# Holonomy of a rotated quadrupolar spin

## Premises and the question

**Lecturer:** Take a spin $S$ whose components are measured in units of $\hbar$, so that $[S_x,S_y]=iS_z$ and cyclically. The states $|m\rangle$ are the eigenvectors of $S_z$. With $S_\pm=S_x\pm iS_y$, I choose their phases so that the ladder elements are real and non-negative:

$$\langle m+1|S_+|m\rangle=\sqrt{S(S+1)-m(m+1)}. \tag{1}$$

The Hamiltonian is an axial quadrupole coupling with a moving axis,

$$H=Q\,(\mathbf S\cdot\mathbf n)^2,\qquad \mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta). \tag{2}$$

Here $Q>0$ is a constant energy, $\theta$ is fixed, and $\varphi=\omega t$ with $\omega>0$. The axis goes once round a cone, counterclockwise as seen from $+z$, in the time $T=2\pi/\omega$. There is no static magnetic field, no coupling to other spins and no relaxation. We want the state at time $T$ when the turn is slow.

**Student:** A quadrupole coupling should be traceless. You have left out the term $-QS(S+1)/3$.

**Lecturer:** That term is a multiple of the unit operator. It gives all states the same phase and cancels from every transition frequency, so I absorb it in the zero of energy.

**Student:** Then I see nothing to derive. The eigenstates have a definite projection $m$ along $\mathbf n$. Berry's formula gives such a state the phase $-m\Omega$, where

$$\Omega=2\pi\int_0^\theta\sin\theta'\,d\theta'=2\pi(1-\cos\theta) \tag{3}$$

is the solid angle of the cap enclosed by the path.

**Lecturer:** Berry's formula presupposes a nondegenerate level, and here $m$ and $-m$ share the energy $Qm^2$. No gap separates them, so a slow turn may mix them, and we have to allow for a matrix.

Label the levels by $\mu=|m|$. Start in level $\mu$, and expand the state in the eigenvectors of $\mathbf S\cdot\mathbf n(0)$, with a column of coefficients $c$. I shall prove that in the slow limit the state returns to the same level, with coefficients

$$c\ \longrightarrow\ e^{-iQ\mu^2T/\hbar}\,W_\mu\,c \tag{4}$$

in the same basis. The first factor is the dynamical phase. The unitary matrix $W_\mu$ is the holonomy. I write its eigenvalues as $e^{i\gamma}$ and call the angles $\gamma$, defined modulo $2\pi$, its eigenphases.

## The frame that follows the axis

**Lecturer:** Define the rotation operator

$$R(\varphi)=e^{-i\varphi S_z}\,e^{-i\theta S_y}. \tag{5}$$

To see how it acts, put $K=e^{i\theta S_y}S_ze^{-i\theta S_y}$ and $L=e^{i\theta S_y}S_xe^{-i\theta S_y}$. The commutators $[S_y,S_z]=iS_x$ and $[S_y,S_x]=-iS_z$ give $dK/d\theta=-L$ and $dL/d\theta=K$. At $\theta=0$ we have $K=S_z$ and $L=S_x$, so the solution is

$$K=\cos\theta\,S_z-\sin\theta\,S_x. \tag{6}$$

Reversing the sign of $\theta$ gives $e^{-i\theta S_y}S_ze^{i\theta S_y}=\cos\theta\,S_z+\sin\theta\,S_x$. The same argument for a rotation about $z$ gives $e^{-i\varphi S_z}S_xe^{i\varphi S_z}=\cos\varphi\,S_x+\sin\varphi\,S_y$. Together they yield

$$RS_zR^\dagger=\mathbf S\cdot\mathbf n,\qquad H=R\,(QS_z^2)\,R^\dagger .$$

The vectors $R(\varphi)|m\rangle$ are therefore instantaneous eigenstates, and $R(0)|m\rangle$ is the basis I use in (4).

**Student:** In that frame the Hamiltonian is just $QS_z^2$, which is diagonal. How can anything mix?

**Lecturer:** The frame moves, and its motion adds a term. Write the state as $\psi=R\chi$. From (5), $dR/dt=-i\omega S_zR$, and $R^\dagger S_zR=K$ because $S_z$ commutes with $e^{-i\varphi S_z}$. Substituting into $i\hbar\,d\psi/dt=H\psi$ and multiplying by $R^\dagger$ gives

$$i\hbar\frac{d\chi}{dt}=H_{\rm rot}\,\chi,\qquad H_{\rm rot}=QS_z^2-\hbar\omega K. \tag{7}$$

No approximation has entered. The operator $H_{\rm rot}$ is independent of time, and through $K$ it contains $S_x$, which changes $m$ by one unit.

**Student:** And after one turn the frame is back where it began, so $\chi(T)$ is the answer.

**Lecturer:** The axis is back, but the frame carries a sign. The operator $e^{-2\pi iS_z}$ has the eigenvalues $e^{-2\pi im}$, all equal to $+1$ for integer spin and all equal to $-1$ for half-integer spin. Hence

$$R(2\pi)=(-1)^{2S}R(0). \tag{8}$$

The coefficients of the final state in the initial basis are those of $(-1)^{2S}\chi(T)$.

## The slow limit

**Lecturer:** Use $\varphi$ as the independent variable and introduce the slowness parameter $\varepsilon=\hbar\omega/Q$. Equation (7) becomes $\chi(\varphi)=U(\varphi)\chi(0)$, with

$$i\frac{dU}{d\varphi}=GU,\qquad G=\frac{S_z^2}{\varepsilon}-K,\qquad U(0)=1. \tag{9}$$

Let $P_\mu$ project on the span of $|\mu\rangle$ and $|-\mu\rangle$. Split $K$ into the part that acts within the levels and the part that connects different levels:

$$K_d=\sum_\mu P_\mu KP_\mu,\qquad K_o=K-K_d .$$

Let $U_d$ solve (9) with $G$ replaced by $G_d=S_z^2/\varepsilon-K_d$. My claim is that $U-U_d$ tends to zero over one turn as $\varepsilon\to0$.

**Student:** I object. Neither $K_o$ nor $K_d$ contains a factor $\varepsilon$, and both act over the same angle $2\pi$. Why may you discard one and keep the other?

**Lecturer:** Because $K_o$ can be written as a commutator with $S_z^2$. Define a matrix $X$ by

$$X_{mm'}=\frac{K_{mm'}}{m^2-m'^2}\quad\text{for }m^2\ne m'^2,\qquad X_{mm'}=0\quad\text{for }m^2=m'^2. \tag{10}$$

It does not depend on $\varepsilon$. The commutator $[S_z^2,X]$ has the elements $(m^2-m'^2)X_{mm'}$, so $[S_z^2,X]=K_o$. Using $G-G_d=-K_o$, we find

$$G(1+\varepsilon X)-(1+\varepsilon X)G_d=-K_o+[S_z^2,X]+\varepsilon(XK_d-KX)=\varepsilon(XK_d-KX).$$

The terms of order one have cancelled. Since $dU^\dagger/d\varphi=iU^\dagger G$ and $dU_d/d\varphi=-iG_dU_d$, it follows that

$$\frac{d}{d\varphi}\Big[U^\dagger(1+\varepsilon X)U_d\Big]=i\varepsilon\,U^\dagger(XK_d-KX)U_d. \tag{11}$$

Integrate over one turn and rearrange, with $U$ and $U_d$ outside the integral taken at $\varphi=2\pi$:

$$U^\dagger U_d-1=\varepsilon X-\varepsilon\,U^\dagger XU_d+i\varepsilon\int_0^{2\pi}U^\dagger(XK_d-KX)U_d\,d\varphi .$$

Now take the operator norm, the largest singular value, which unitary factors leave unchanged. We have $\|K\|=S$, because $K$ is unitarily equivalent to $S_z$. Each block $P_\mu KP_\mu$ has a norm no larger than that, so $\|K_d\|\le S$. The first two terms contribute at most $2\varepsilon\|X\|$ and the integral at most $4\pi S\varepsilon\|X\|$. Therefore

$$\|U(2\pi)-U_d(2\pi)\|\le 2\varepsilon\,\|X\|\,(1+2\pi S). \tag{12}$$

The right side vanishes with $\varepsilon$, which proves the claim.

**Student:** Then use the same trick on any element that joins $m$ to $-m$, and everything becomes diagonal after all.

**Lecturer:** For such an element the denominator in (10) is zero. A commutator with $S_z^2$ has no elements within a level, so no choice of $X$ removes any part of $K_d$.

What remains can be solved at once. The operators $K_d$ and $S_z^2$ commute, and $2\pi/\varepsilon=QT/\hbar$, so

$$U_d(2\pi)=e^{-iQS_z^2T/\hbar}\,e^{2\pi iK_d}.$$

This has the form (4). Including the sign (8), the holonomy of level $\mu$ is

$$W_\mu=(-1)^{2S}\exp(2\pi iA_\mu),\qquad A_\mu=P_\mu KP_\mu , \tag{13}$$

where $A_\mu$ is read as a matrix within that level.

**Student:** The rate $\omega$ has dropped out, but you assumed that it was constant. That does not yet show that $W_\mu$ belongs to the path and is indifferent to the timing.

**Lecturer:** Let $\varepsilon(\varphi)$ be any positive, continuously differentiable profile. Equation (11) gains the term $(d\varepsilon/d\varphi)\,U^\dagger XU_d$, and the bound becomes

$$\|X\|\left[\varepsilon(0)+\varepsilon(2\pi)+\int_0^{2\pi}\left(\left|\frac{d\varepsilon}{d\varphi}\right|+2S\varepsilon\right)d\varphi\right].$$

Scale the whole profile down by a common factor and the bound goes to zero in proportion. In $U_d$ the dynamical exponent contains $\int d\varphi/\varepsilon=QT/\hbar$ as before, and the factor $e^{2\pi iK_d}$ is untouched. So (13) holds for each such timing.

We can also state the rule without mentioning time. With the dynamical phase removed, the limiting state $\psi=R\chi$ obeys $d\chi/d\varphi=iA_\mu\chi$. Since $K=iR^\dagger\,dR/d\varphi$, this is the same as $P_\mu R^\dagger\,d\psi/d\varphi=0$: the change of the state has no component within the instantaneous level. That condition defines parallel transport, and $A_\mu$ is its connection along the cone.

## Evaluating the holonomy

**Lecturer:** Consider first $\mu>1/2$. The two states differ in $m$ by $2\mu\ge2$, while $S_x$ connects states that differ by one. So $S_x$ has no element within the level, and $A_\mu$ is diagonal with the entries $m\cos\theta$. Writing the sign in (13) as $e^{-2\pi im}$, each state is multiplied by $e^{-2\pi im(1-\cos\theta)}$. By (3),

$$\gamma_m=-m\,\Omega\qquad(|m|>1/2). \tag{14}$$

For integer spin the single state $m=0$ has $A_0=0$ and acquires no geometric phase.

**Student:** So Berry's formula survives there in spite of the degeneracy. But for integer spin $S_x$ takes $m=1$ to $m=0$ and then on to $m=-1$. Doesn't that mix the pair?

**Lecturer:** Both steps belong to $K_o$. The bound (12) covers the effect of $K_o$ to all orders, so the amplitude for that route vanishes with $\varepsilon$ over one turn.

Now take half-integer spin and $\mu=1/2$. These two states do differ by one unit. Setting $m=-1/2$ in (1) gives

$$\langle\tfrac12|S_+|{-\tfrac12}\rangle=\sqrt{S(S+1)+\tfrac14}=S+\tfrac12\equiv\kappa .$$

With Pauli matrices in the ordered basis $|\tfrac12\rangle,|{-\tfrac12}\rangle$, the projection of $S_z$ is $\sigma_z/2$ and that of $S_x=(S_++S_-)/2$ is $\kappa\sigma_x/2$. Equation (6) then gives

$$A_{1/2}=\tfrac12\left(\cos\theta\,\sigma_z-\kappa\sin\theta\,\sigma_x\right)=\tfrac12\Lambda\;\mathbf u\cdot\boldsymbol\sigma , \tag{15}$$

where the length $\Lambda$ and the unit vector $\mathbf u$ are

$$\Lambda=\sqrt{\cos^2\theta+\kappa^2\sin^2\theta},\qquad \mathbf u=\frac{(-\kappa\sin\theta,\ 0,\ \cos\theta)}{\Lambda}.$$

Because $(\mathbf u\cdot\boldsymbol\sigma)^2=1$, the even and odd terms of the exponential series sum to a cosine and a sine. With $(-1)^{2S}=-1$,

$$W_{1/2}=-e^{i\pi\Lambda\,\mathbf u\cdot\boldsymbol\sigma}=-\cos(\pi\Lambda)-i\sin(\pi\Lambda)\,\mathbf u\cdot\boldsymbol\sigma . \tag{16}$$

Let $|r\rangle$, with $r=\pm1$, be the eigenvector of $\mathbf u\cdot\boldsymbol\sigma$ with eigenvalue $r$. It is multiplied by $-e^{ir\pi\Lambda}$, so the eigenphases of the doublet are

$$\boxed{\ \gamma_\pm=\pi\pm\pi\sqrt{\cos^2\theta+\left(S+\tfrac12\right)^2\sin^2\theta}\pmod{2\pi}\ } \tag{17}$$

Subtracting $2\pi$ from the upper one puts them in the symmetric form $\pm\pi(\Lambda-1)$. For $S=3/2$ we have $\kappa=2$ and $\Lambda^2=\cos^2\theta+4\sin^2\theta=4-3\cos^2\theta$, so

$$\gamma_\pm=\pm\pi\left[\sqrt{4-3\cos^2\theta}-1\right]\pmod{2\pi}. \tag{18}$$

These results hold for the Hamiltonian (2), for one turn, in the limit $\varepsilon\to0$. At finite constant $\varepsilon$ the error of the propagator is bounded by (12).

## Objections to the result

**Student:** The first $\pi$ in (17) came from your choice of frame. Another choice should remove it, and then the eigenphases would be a matter of convention.

**Lecturer:** Definition (4) compares the final state with the initial one in a single fixed basis, and the moving frame does not appear in it. A change of that basis by a unitary matrix $g$ replaces $W_\mu$ by $g^\dagger W_\mu g$, which has the same eigenvalues. To see that the $\pi$ is needed, set $\theta=0$. The axis then stands still, so the holonomy must be the unit matrix. Equation (16) gives $-e^{i\pi\sigma_z}=1$, and without the sign it would give $-1$.

**Student:** Then try $S=1/2$. There $\kappa=1$ and $\Lambda=1$ at every cone angle, so you predict no phase at all. Berry's formula gives $\mp\Omega/2$.

**Lecturer:** For $S=1/2$ we have $(\mathbf S\cdot\mathbf n)^2=1/4$. The Hamiltonian is a constant that does not depend on the axis, so $W_{1/2}=1$ is required. You would obtain $\mp\Omega/2$ by deleting the $\sigma_x$ term from (15), and this case shows that the deletion is wrong.

**Student:** At least for a narrow cone that term should not matter. It is proportional to $\sin\theta$, and $\mathbf u$ tends to the $z$ direction.

**Lecturer:** The eigenvectors do tend to $|{\pm\tfrac12}\rangle$. But the term changes $\Lambda$ at order $\theta^2$, which is the order of $\Omega$ itself. From $\Lambda^2=1+(\kappa^2-1)\sin^2\theta$ we get $\Lambda-1=(\kappa^2-1)\theta^2/2+O(\theta^4)$, while $\Omega=\pi\theta^2+O(\theta^4)$. In the symmetric form,

$$\lim_{\theta\to0}\frac{\gamma_\pm}{\Omega}=\pm\frac{\kappa^2-1}{2}.$$

For $S=3/2$ the state that tends to $|\tfrac12\rangle$ acquires $+3\Omega/2$ to leading order. Your rule would give it $-\Omega/2$, which has the opposite sign and a third of the size.

The symmetric form of (17) extends this comparison to wide cones, so I plot $\gamma_+=\pi(\Lambda-1)$ against $\theta$ for $S=1/2$, $3/2$ and $5/2$, without reducing it modulo $2\pi$, together with your $-\Omega/2$. Your rule gives one falling curve for all three spins. The true eigenphase stays at zero for $S=1/2$ and rises for the larger spins, reaching $\pi(S-\tfrac12)$ at $\theta=\pi/2$.

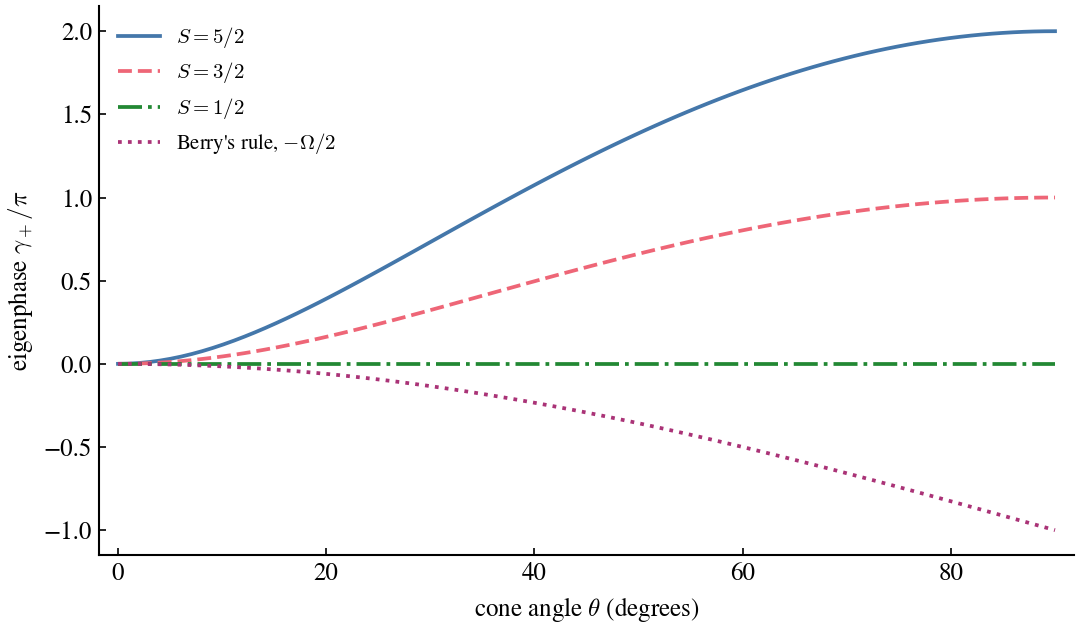

**Student:** Still, $A_{1/2}$ is one constant matrix. I diagonalise it and have two independent states with two ordinary phases. What is non-Abelian about that?

**Lecturer:** The basis that diagonalises it depends on the loop. Build a second loop by rotating the whole cone through $\pi$ about $\mathbf n(0)$. It starts and ends at the same axis, so both holonomies act on the same space. Its Hamiltonian, and hence its propagator, follows from the first by conjugation with $R(0)e^{-i\pi S_z}R(0)^\dagger$. In the doublet this operator is $-i\sigma_z$, so

$$W'_{1/2}=\sigma_zW_{1/2}\sigma_z .$$

This is (16) with $\mathbf u$ replaced by $\mathbf u'=(\kappa\sin\theta,0,\cos\theta)/\Lambda$. Use $[\mathbf u\cdot\boldsymbol\sigma,\mathbf u'\cdot\boldsymbol\sigma]=2i(\mathbf u\times\mathbf u')\cdot\boldsymbol\sigma$, where the cross product points along $y$ with the component $2\kappa\sin\theta\cos\theta/\Lambda^2$. Then

$$[W_{1/2},W'_{1/2}]=-\frac{4i\kappa\sin\theta\cos\theta}{\Lambda^2}\,\sin^2(\pi\Lambda)\,\sigma_y . \tag{19}$$

Whenever this is nonzero, no basis diagonalises both holonomies, and the order in which the two loops are run matters. For $\mu>1/2$ the holonomy is diagonal in $m$ and commutes with $e^{-i\pi S_z}$, so the two loops give the same matrix and their order is immaterial.

The mixing also changes populations. By the off-diagonal element of (16), a spin that starts with projection $+1/2$ along the axis returns with projection $-1/2$ with the probability

$$p_{\rm flip}=\frac{\kappa^2\sin^2\theta}{\Lambda^2}\,\sin^2(\pi\Lambda). \tag{20}$$

## From the holonomy to a resonance line

**Student:** The holonomy multiplies a dynamical phase that grows without bound as the turn gets slower. How would a spectrum separate the two?

**Lecturer:** Keep the axis turning at the frequency $f=\omega/2\pi$. A fixed phase per turn is then a frequency shift proportional to $f$, whereas the dynamical phase belongs to a frequency independent of $f$.

Take $S=3/2$ and a fixed angle $0<\theta<\pi$ with $\theta\ne\pi/2$. At rest the levels lie at $9Q/4$ and $Q/4$, so there is one nuclear quadrupole resonance (NQR) line, at $\nu_Q=2Q/h$. Add a probe $b\cos(2\pi\nu t)\,S_z$, which describes a radio-frequency field along the spinning axis, with the energy $b$ weak enough for first-order perturbation theory. In the moving frame $S_z$ becomes $K$, which is constant. The resonances therefore lie at differences of the eigenvalues of $H_{\rm rot}$, and their strengths are proportional to the squared matrix elements of $K$. I assume the same population difference for all transitions between the two levels.

By degenerate perturbation theory, to first order in $\varepsilon$ the eigenvalues of (7) are $Q\mu^2-\hbar\omega k$, where $k$ is an eigenvalue of $A_\mu$. The upper states are $|3s/2\rangle$ with $s=\pm1$ and $k=\tfrac32s\cos\theta$. The lower states are $|r\rangle$ with $k=r\Lambda/2$. The four transition frequencies are

$$\nu_{sr}=\nu_Q+\frac f2\left(r\Lambda-3s\cos\theta\right). \tag{21}$$

By (13), $e^{i\gamma}=-e^{2\pi ik}$ in both levels. Each shift is thus $-f/2\pi$ times the upper eigenphase minus the lower one, up to a whole multiple of $f$ that (21) fixes.

**Student:** You count four lines, but $K$ changes $m$ by at most one unit. That allows $\tfrac12\to\tfrac32$ and $-\tfrac12\to-\tfrac32$, which makes two.

**Lecturer:** Each $|r\rangle$ contains both $|\tfrac12\rangle$ and $|{-\tfrac12}\rangle$. From (1) and (6), $\langle3s/2|K|s/2\rangle=-\tfrac{\sqrt3}{2}\sin\theta$. The projector on $|r\rangle$ is $(1+r\,\mathbf u\cdot\boldsymbol\sigma)/2$, whose diagonal elements give $|\langle s/2|r\rangle|^2=(1+sr\cos\theta/\Lambda)/2$. Hence, to leading order in $\varepsilon$,

$$|\langle3s/2|K|r\rangle|^2=\frac38\sin^2\theta\left(1+\frac{sr\cos\theta}{\Lambda}\right).$$

The four values add up to $\tfrac32\sin^2\theta$, so the fractions of the total strength are

$$w_{sr}=\frac14\left(1+\frac{sr\cos\theta}{\Lambda}\right). \tag{22}$$

All four are positive, because $\Lambda>|\cos\theta|$ when $\sin\theta\ne0$.

**Student:** A sharp line takes many turns to resolve, and (12) was a bound for one. What does the discarded part do to the frequencies?

**Lecturer:** For $S=3/2$, $K_o$ consists of two separate blocks, each joining $|3s/2\rangle$ to $|s/2\rangle$ through the element $-\tfrac{\sqrt3}{2}\sin\theta$. Its square is therefore $\tfrac34\sin^2\theta$ times the unit matrix. In second-order perturbation theory across the gap $2Q$, both upper states rise by $\tfrac34\sin^2\theta\,(\hbar\omega)^2/(2Q)$, and both lower states fall by the same amount. All four lines move together by

$$\delta\nu=\frac32\sin^2\theta\,\frac{f^2}{\nu_Q}, \tag{23}$$

so their separations are unchanged at this order. The same two blocks, divided by $m^2-m'^2=\pm2$, give $\|X\|=\tfrac{\sqrt3}{4}\sin\theta$ for use in (12).

## Numerical illustration: the copper line of spinning Cu₂O

**Lecturer:** We model the $^{63}$Cu NQR line of a spinning Cu₂O crystal with three assumed inputs. The spin is assumed to be $S=$ 1.5. The line at rest is assumed to lie at $\nu_Q=$ 26 MHz. The coupling is assumed to be axial, with its axes along the body diagonals of a cubic cell and carried rigidly with the crystal. The numbers that follow are those of this model. We spin the crystal about a cube edge at $f=$ 5 kHz, with the probe field along that edge.

**Student:** A cube has four body diagonals. Won't you get four different spectra on top of each other?

**Lecturer:** Equation (2) is unchanged under $\mathbf n\to-\mathbf n$, so each diagonal can be directed to have a positive component along the spinning axis. All four then have $\cos\theta=1/\sqrt3$, or $\theta=$ 54.74°. They differ in their starting azimuth, which does not enter (21) or (22).

One turn takes 0.200 ms, and $\varepsilon=2f/\nu_Q=$ 3.85 × 10⁻⁴. The bound (12) on the error of the propagator is 0.00284. Exponentiating the full $4\times4$ matrix in (9) gives a difference from $U_d$ whose Frobenius norm, an upper bound on the operator norm, is 0.00123. That lies within the bound.

The solid angle is $\Omega=$ 2.656 sr, and $\Lambda=\sqrt3$. By (14), the states $m=\pm3/2$ acquire the phases ∓3.983 rad. By (18), the doublet has the eigenphases ±2.300 rad, where the rule $-m\Omega$ would have given ∓1.328 rad. By (20), one turn carries $+1/2$ into $-1/2$ with the probability 0.494.

The table gives the offsets from $\nu_Q$, first from (21) and then from a numerical diagonalisation of $H_{\rm rot}$.

| $s$ | $r$ | Offset from (21), Hz | Offset by diagonalisation, Hz | Fraction $w_{sr}$ |
|---|---|---|---|---|
| $+1$ | $-1$ | -8660.25 | -8659.29 | 1/6 |
| $+1$ | $+1$ | 0 | 0.96 | 1/3 |
| $-1$ | $-1$ | 0 | 0.96 | 1/3 |
| $-1$ | $+1$ | 8660.25 | 8661.22 | 1/6 |

The two columns of offsets differ by the common shift (23), which is $\delta\nu=$ 0.96 Hz.

**Student:** Two of your lines have no first-order shift at all. Doesn't that mean that the geometric phase is absent for them?

**Lecturer:** It means that the upper and lower states acquire the same phase. At this angle $3\cos\theta=\Lambda=\sqrt3$, so $-\tfrac32\Omega=\pi(\sqrt3-3)$, which equals $\pi(\sqrt3-1)$ modulo $2\pi$. Both phases are nonzero, and they cancel in the transitions with $s=r$.

Compare this with the rule you started from. Deleting the $\sigma_x$ term from (15) replaces $\Lambda$ by $\cos\theta$ in (21) and (22). That would leave two equally strong lines at the offsets $\pm f\cos\theta$, or ±2.89 kHz, with nothing between them. With the holonomy (16), the model line splits into a triplet with strengths in the ratio $1:4:1$, whose outer members lie at $\pm\sqrt3\,f$, or ±8.66 kHz, from its centre.